\section*{Cone angle and seed density of crystals in an amorphous germanium film}

\subsection*{Data and task}

Four germanium films are deposited from hydrogen-diluted germane under identical conditions. They differ in deposition time. Crystals seeded at the substrate widen as the amorphous film thickens around them. The readings below are made up for this exercise and rounded as data are. Here $h$ is the thickness of the amorphous part, and $X$ is the crystalline fraction of the projected surface area, seen along the substrate normal.

\begin{center}
\begin{tabular}{ccc}
Film & $h$ (nm) & $X$ \\ \hline
1 & 40 & 0.16 \\
2 & 60 & 0.31 \\
3 & 80 & 0.50 \\
4 & 100 & 0.65
\end{tabular}
\end{center}

Film 4 took 500 s. A surface profile shows its crystal tops standing $p=27$ nm above the amorphous surface. The standard uncertainties, rounding included, are $\sigma_X=0.02$ for each coverage and $\sigma_p=1$ nm for the protrusion. The thickness gauge has a common scale error: true thicknesses are $(1+\varepsilon)h$, where $\varepsilon$ has mean zero and standard deviation $\sigma_\varepsilon=0.02$. All these errors are independent, and the time is taken as exact.

Find the growth speeds $v_a$ (amorphous) and $v_c$ (crystalline), the cone half-angle $\theta$ measured from the substrate normal, and the seed density $N$, each with its standard uncertainty.

\subsection*{Model}

The premises are:
\begin{itemize}
\item Each free surface advances along its own normal at a constant speed, with $v_c>v_a$ and $v_c$ independent of crystal orientation.
\item Point seeds lie on the flat substrate from time zero, at independent, uniformly distributed positions. No seeds form later.
\item Buried amorphous material does not crystallise.
\end{itemize}

\textbf{One crystal.} At time $t$ the amorphous surface is the plane $z=v_at=h$. The crystal surface is the part of a sphere of radius $v_ct$, centred on the seed, that lies above this plane. A straight path from the seed to a point on this cap stays above the moving plane at all earlier times, because height along the path grows faster than $v_at$. The cap is therefore reached through free space. It meets the plane in a circle of radius
\begin{equation}
r=\sqrt{(v_ct)^2-(v_at)^2}=h\sqrt{\rho^2-1},\qquad \rho=\frac{v_c}{v_a}.
\end{equation}
Since $r/h$ is constant, the boundary is a cone with
\begin{equation}
\tan\theta=\sqrt{\rho^2-1},\qquad \cos\theta=\frac{1}{\rho}=\frac{v_a}{v_c}.
\end{equation}
The top of the cap lies at $z=v_ct$, so
\begin{equation}
p=(v_c-v_a)t=(\rho-1)h .
\end{equation}
Neighbouring crystals do not alter this height: directly above a seed, the spheres centred on other seeds are lower.

\textbf{Many crystals.} A surface point is amorphous if no seed lies within the lateral distance $r$. For $M=NA$ seeds on an area $A$, and a point farther than $r$ from its edge, this has probability $(1-\pi r^2/A)^M$. As $A$ grows at fixed $N$, the limit is $\exp(-\pi Nr^2)$. Hence
\begin{equation}
X=1-\exp(-Bh^2),\qquad B=\pi N(\rho^2-1).
\end{equation}
Overlapping circles are counted once, as the coverage requires.

Coverage data determine $B$ alone. Many dense, narrow cones and few sparse, wide cones with the same $B$ give the same $X(h)$. The protrusion supplies the missing value of $\rho$.

\subsection*{Step 1: fit the coverage}

Define $y=-\ln(1-X)$. The model then reads $y=Bh^2$, a line through the origin in the variable $h^2$. To first order, a coverage error gives
\begin{equation}
\sigma_{y,i}=\frac{\sigma_X}{1-X_i}.
\end{equation}
With weights $w_i=1/\sigma_{y,i}^2$, held fixed at the measured $X_i$, minimising $\sum_i w_i(y_i-Bh_i^2)^2$ yields
\begin{equation}
B=\frac{\sum_i w_ih_i^2y_i}{\sum_i w_ih_i^4},\qquad
\sigma_B=\Bigl(\sum_i w_ih_i^4\Bigr)^{-1/2}.
\end{equation}
The second formula follows from $\partial B/\partial y_i=w_ih_i^2/\sum_jw_jh_j^4$ and independent coverage errors. The gauge error is kept for Step 3.

The result is $B=106\ \mu\mathrm{m}^{-2}$ with $\sigma_B=3.6\ \mu\mathrm{m}^{-2}$. The fit can be checked through the scaled residuals $z_i=(y_i-Bh_i^2)/\sigma_{y,i}$:

\begin{center}
\begin{tabular}{cccc}
Film & $y_i$ & $\sigma_{y,i}$ & $z_i$ \\ \hline
1 & 0.174 & 0.024 & $0.20$ \\
2 & 0.371 & 0.029 & $-0.36$ \\
3 & 0.693 & 0.040 & $0.38$ \\
4 & 1.05 & 0.057 & $-0.17$
\end{tabular}
\end{center}

Every residual is smaller than its standard uncertainty, so these data do not contradict the quadratic law.

Step 1, the fit of the coverage, is plotted as $X$ against $h$: the points are the four films, and the curve is $X=1-\exp(-Bh^2)$ with the fitted $B=106\ \mu\mathrm{m}^{-2}$ held fixed. The curve starts flat, steepens as the cones widen, and passes close to all four points.

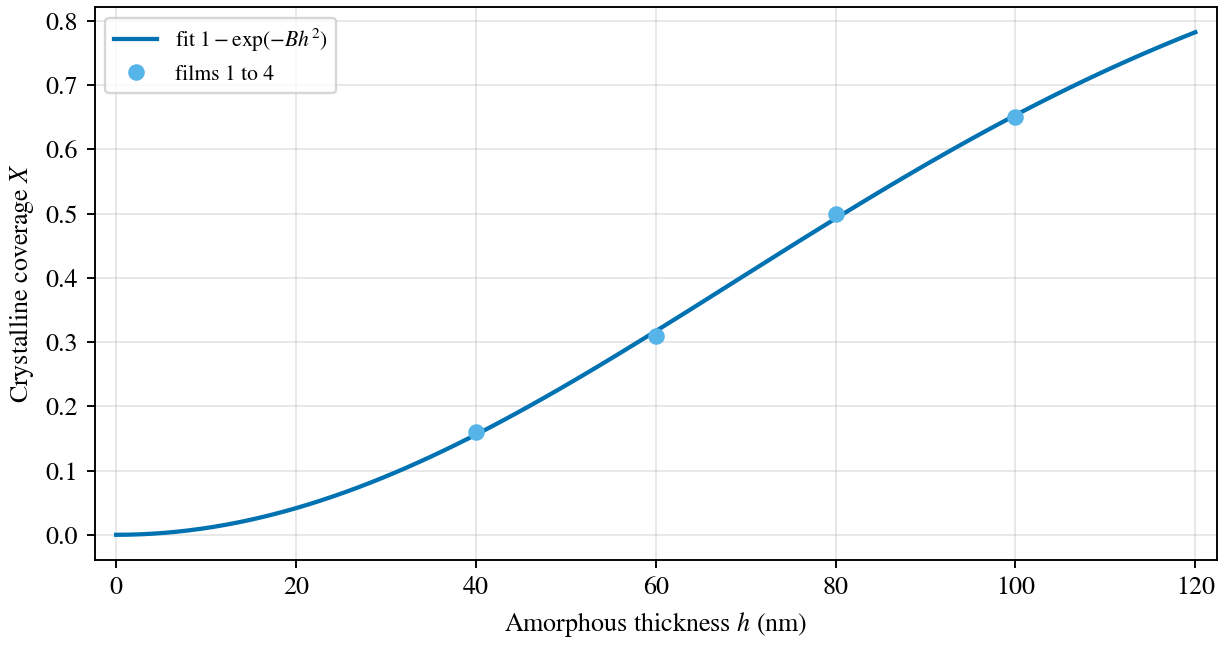

\subsection*{Step 2: obtain the speeds and the angle}

From film 4, with $h=h_4$ from here on,
\begin{equation}
\rho=1+\frac{p}{h},\qquad v_a=\frac{h}{t},\qquad v_c=\frac{h+p}{t}.
\end{equation}
This gives $\rho=1.27$. A gauge error changes $h$ by $h\varepsilon$ but leaves $p$ unchanged. Therefore
\begin{equation}
\sigma_\rho^2=\left(\frac{\sigma_p}{h}\right)^2+\bigl[(\rho-1)\sigma_\varepsilon\bigr]^2 .
\end{equation}
Differentiating $\theta=\arccos(1/\rho)$ gives
\begin{equation}
\sigma_\theta=\frac{\sigma_\rho}{\rho\sqrt{\rho^2-1}},
\end{equation}
in radians. For the speeds,
\begin{equation}
\sigma_{v_a}=\frac{h\sigma_\varepsilon}{t},\qquad
\sigma_{v_c}=\frac{\sqrt{(h\sigma_\varepsilon)^2+\sigma_p^2}}{t}.
\end{equation}

\subsection*{Step 3: obtain the seed density}

Inserting $\rho=1+p/h$ into $B=\pi N(\rho^2-1)$ gives
\begin{equation}
N=\frac{B}{\pi(\rho^2-1)}=\frac{Bh^2}{\pi p(p+2h)} .
\end{equation}
The last form shows how the gauge error acts. Rescaling all thicknesses by $1+\varepsilon$ divides $B$ by $(1+\varepsilon)^2$ and leaves $Bh^2$ unchanged. The factor $p+2h$ alone responds. To first order in all errors,
\begin{equation}
\frac{\delta N}{N}=\frac{\delta B}{B}-\frac{2\rho}{\rho^2-1}\,\frac{\delta p}{h}-\frac{2}{\rho+1}\,\varepsilon ,
\end{equation}
where $\delta B$ is the part caused by coverage errors. Treating the gauge errors of $B$ and $\rho$ as independent would miss their partial cancellation.

The three relative contributions to $\sigma_N/N$ are 0.034 from coverage, 0.041 from protrusion and 0.018 from the gauge. Their root sum of squares is 0.057.

\subsection*{Answer}

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard uncertainty \\ \hline
$v_a$ (nm/s) & 0.200 & 0.0040 \\
$v_c$ (nm/s) & 0.254 & 0.0045 \\
$\theta$ (degrees) & 38.1 & 0.65 \\
$N$ ($\mu\mathrm{m}^{-2}$) & 55.0 & 3.1
\end{tabular}
\end{center}

These values are parameters of the model inferred from the exercise data.

\subsection*{Using the result}

\textbf{Which reading to improve.} Protrusion makes the largest contribution to the uncertainty of $N$. Halving $\sigma_p$ lowers $\sigma_N/N$ to 0.044, while halving $\sigma_X$ lowers it to 0.048. For this data set, a better surface profile is the more effective of these two changes.

\textbf{Which thickness to choose.} For a single coverage reading,
\begin{equation}
\frac{\sigma_B}{B}=\frac{e^{y}}{y}\,\sigma_X .
\end{equation}
The derivative of $e^y/y$ is $e^y(y-1)/y^2$, so the minimum lies at $y=1$. The corresponding coverage is $X=1-1/e$, and the thickness is $h=B^{-1/2}=97.2$ nm on the same gauge. Thinner films give a small signal $y$. In thicker films, the small remaining amorphous fraction amplifies the coverage error.

\textbf{When a target coverage is reached.} If the premises continue to hold during further growth, a coverage $X_*=0.9$ is reached at
\begin{equation}
h_*=\sqrt{\frac{-\ln(1-X_*)}{B}},\qquad
\frac{\sigma_{h_*}}{h_*}=\frac{\sigma_B}{2B}.
\end{equation}
This gives a gauge reading of 147 nm with a standard uncertainty of 2.5 nm. The common scale error does not enter, because both the fit and the prediction use readings of the same gauge.